## Appendix: Border-trap capacitance dispersion in a GaN insulated gate

### Premises and notation

An insulator of thickness $t_d$ and permittivity $\varepsilon_d$ lies between n-type GaN at $x=0$ and a gate at $x=t_d$. All capacitances are per area. The semiconductor is grounded and responds to a small surface potential $\varphi(0)$ with the charge $-C_s\varphi(0)$. The gate carries a small alternating voltage of amplitude $v$ and angular frequency $\omega$.

Border traps have the density $N_E$ per volume and energy, independent of position and of energy over the range in which their occupation changes. They exchange electrons with the semiconductor by tunnelling, with the time constant

$$\tau(x)=\tau_0e^{2\kappa x}.$$

Traps with $\omega\tau<1$ are taken to follow the semiconductor Fermi level completely, and traps with $\omega\tau>1$ to keep their charge. The boundary between the two groups is

$$x_m=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0},\qquad \omega\tau_0<1,\quad x_m<t_d .$$

A potential rise $\varphi(x)$ lowers the local trap levels by $q\varphi$. The following traps therefore gain $N_Eq\varphi$ electrons per volume, which is a charge density $-q^2N_E\varphi$.

### General statement

Poisson's equation reads

$$\varepsilon_d\varphi''=\begin{cases}q^2N_E\,\varphi, & 0<x<x_m\\ 0, & x_m<x<t_d\end{cases}$$

with $\varepsilon_d\varphi'(0)=C_s\varphi(0)$, $\varphi(t_d)=v$ and $\varepsilon_d\varphi'(t_d)=Cv$. Without traps the solution is linear:

$$\frac{\varphi_0(x)}{v}=C_0\left(\frac{1}{C_s}+\frac{x}{\varepsilon_d}\right),\qquad \frac1{C_0}=\frac1{C_s}+\frac{t_d}{\varepsilon_d}.$$

Multiply the equation for $\varphi$ by $\varphi_0$, subtract the equation for $\varphi_0$ multiplied by $\varphi$, and integrate over the insulator. The boundary terms at $x=0$ cancel, and those at the gate give $v^2(C-C_0)$. Hence

$$C-C_0=\frac{q^2N_E}{v^2}\int_0^{x_m}\varphi\,\varphi_0\,dx .$$

To first order in $N_E$, $\varphi$ under the integral is replaced by $\varphi_0$:

$$\boxed{\Delta C=q^2N_EC_0^2\int_0^{x_m}\left(\frac1{C_s}+\frac{x}{\varepsilon_d}\right)^2dx}$$

One factor $\varphi_0/v$ gives the drive on a trap, the other the share of its charge that is mirrored on the gate.

With the lengths $\ell_s=\varepsilon_d/C_s$ and $\lambda=\sqrt{\varepsilon_d/(q^2N_E)}$, and with $C_d=\varepsilon_d/t_d$, the integral becomes

$$\frac{\Delta C}{C_d}=\frac{t_d}{3\lambda^2}\,\frac{(\ell_s+x_m)^3-\ell_s^3}{(\ell_s+t_d)^2}.$$

### The smallest equivalent model: two trap sheets

Replace the distributed traps by sheets. A single sheet at $x'$ with $\nu$ traps per area and energy would have to satisfy

$$\nu(\ell_s+x')^2=N_E\int_0^{x_m}(\ell_s+x)^2dx$$

for every $\ell_s$. The coefficients of $\ell_s^2$ and $\ell_s$ require $\nu=N_Ex_m$ and $x'=x_m/2$. The constant term is then $N_Ex_m^3/4$ instead of $N_Ex_m^3/3$. One sheet therefore fails.

Two sheets with $N_Ex_m/2$ traps per area and energy each must satisfy $x_-+x_+=x_m$ and $x_-^2+x_+^2=2x_m^2/3$. The solution is

$$x_\pm=\frac{x_m}{2}\left(1\pm\frac1{\sqrt3}\right).$$

This pair reproduces the boxed result for every $C_s$. It represents the traps that follow at one frequency; another frequency has another $x_m$ and another pair.

The two-sheet model can also be solved to all orders in $N_E$. Each sheet adds a capacitance $\varepsilon_dg$ to ground, with $g=x_m/(2\lambda^2)$. Adding the insulator sections in series from the semiconductor to the gate gives

$$\frac{\varepsilon_d}{C_{\rm two}}=t_d-x_++\cfrac{1}{g+\cfrac{1}{x_+-x_-+\cfrac{1}{g+\cfrac{1}{\ell_s+x_-}}}}.$$

Its derivative at $g=0$ is the first-order response:

$$\left.\frac{d(C_{\rm two}/\varepsilon_d)}{dg}\right|_{g=0}=\frac{(\ell_s+x_-)^2+(\ell_s+x_+)^2}{(\ell_s+t_d)^2}.$$

Multiplication by $\varepsilon_dg$ returns $\Delta C$.

For comparison, the distributed traps have the full solution $\varphi\propto u(x)=\ell_s\cosh(x/\lambda)+\lambda\sinh(x/\lambda)$ for $x<x_m$, and

$$\frac{\varepsilon_d}{C_{\rm dist}}=t_d-x_m+\frac{u(x_m)}{u'(x_m)} .$$

### Numbers

The model stack represents 15 nm of AlSiO on m-plane GaN. Its assumed parameters are a relative insulator permittivity of 8, $\kappa=$ 5 nm⁻¹, $\tau_0=$ 10⁻¹² s and $N_E=$ 5 × 10¹⁸ eV⁻¹ cm⁻³. They give $\lambda=$ 9.40 nm. The measurement frequencies are 1000 Hz and 10⁶ Hz, for which $x_m=$ 1.89 nm and 1.20 nm. At the lower frequency the sheets lie at 0.399 nm and 1.49 nm.

Two finite semiconductor capacitances are assumed through $\ell_s=$ 4 nm and 1 nm; the last row is the limit $C_s\to\infty$. The capacitance columns are percentages of $C_d$. Columns three to five give the added capacitance at the lower frequency. The last column is the first-order $\Delta C$ at the lower frequency minus that at the higher one.

| $\ell_s$ (nm) | $C_s/C_d$ | First order | Two sheets, full | Distributed, full | Dispersion, first order |
|---|---|---|---|---|---|
| 4 | 3.75 | 2.196 | 2.048 | 2.050 | 0.999 |
| 1 | 15 | 0.5103 | 0.4949 | 0.4953 | 0.298 |
| 0 | ∞ | 0.1693 | 0.1667 | 0.1669 | 0.126 |

The first-order column belongs to both models. The full values lie below it in all three rows, because the trapped charge reduces the potential that drives the traps. In the first row the two full values differ by 0.085 % of the distributed one, a difference that begins at second order in $N_E$.

### Large semiconductor capacitance

The weight of a trap in $\Delta C$ is the square of $(\ell_s+x)/(\ell_s+t_d)$, and

$$\frac{\partial}{\partial\ell_s}\,\frac{\ell_s+x}{\ell_s+t_d}=\frac{t_d-x}{(\ell_s+t_d)^2}>0\qquad(x<t_d).$$

At fixed $N_E$, $\kappa$ and $\tau_0$, a larger $C_s$ thus lowers the contribution of every trap. It lowers both $\Delta C$ and its difference between two frequencies, which is the same integral taken between the two values of $x_m$. For $C_s\to\infty$,

$$\Delta C\to\frac{q^2N_Ex_m^3}{3t_d^2}.$$

At fixed $N_E$, $\kappa$ and $\tau_0$, raising $C_s$ therefore lowers the first-order dispersion towards a nonzero floor. The floor remains because traps inside the insulator still feel the fraction $x/t_d$ of the gate voltage when the surface potential is pinned. In the model stack, the first-order added capacitance at the lower frequency falls by a factor of 13.0 between the first row and this limit.

Both curves fall as $C_s/C_d$ rises and then level off, the dispersion at its floor of 0.126 % of $C_d$. They show the first-order $\Delta C$ at 1000 Hz and its difference from the value at 10⁶ Hz, with $t_d$, $\varepsilon_d$, $N_E$, $\kappa$ and $\tau_0$ fixed at the values of the model stack.

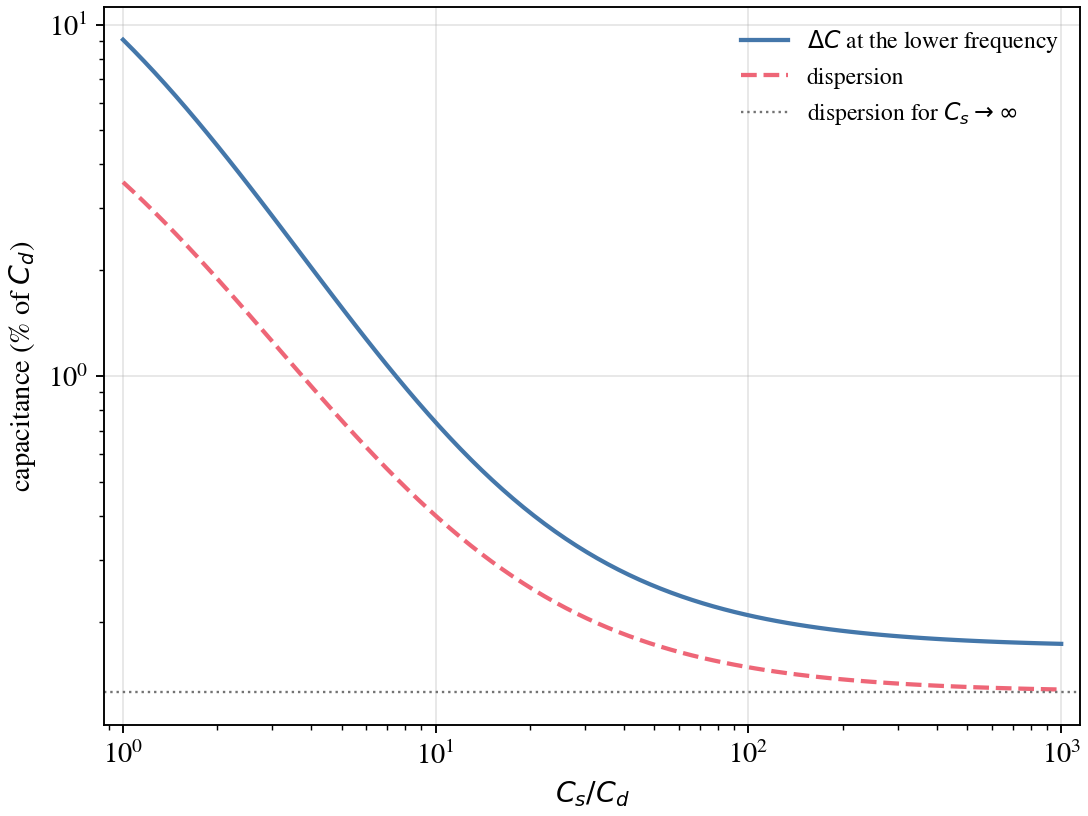

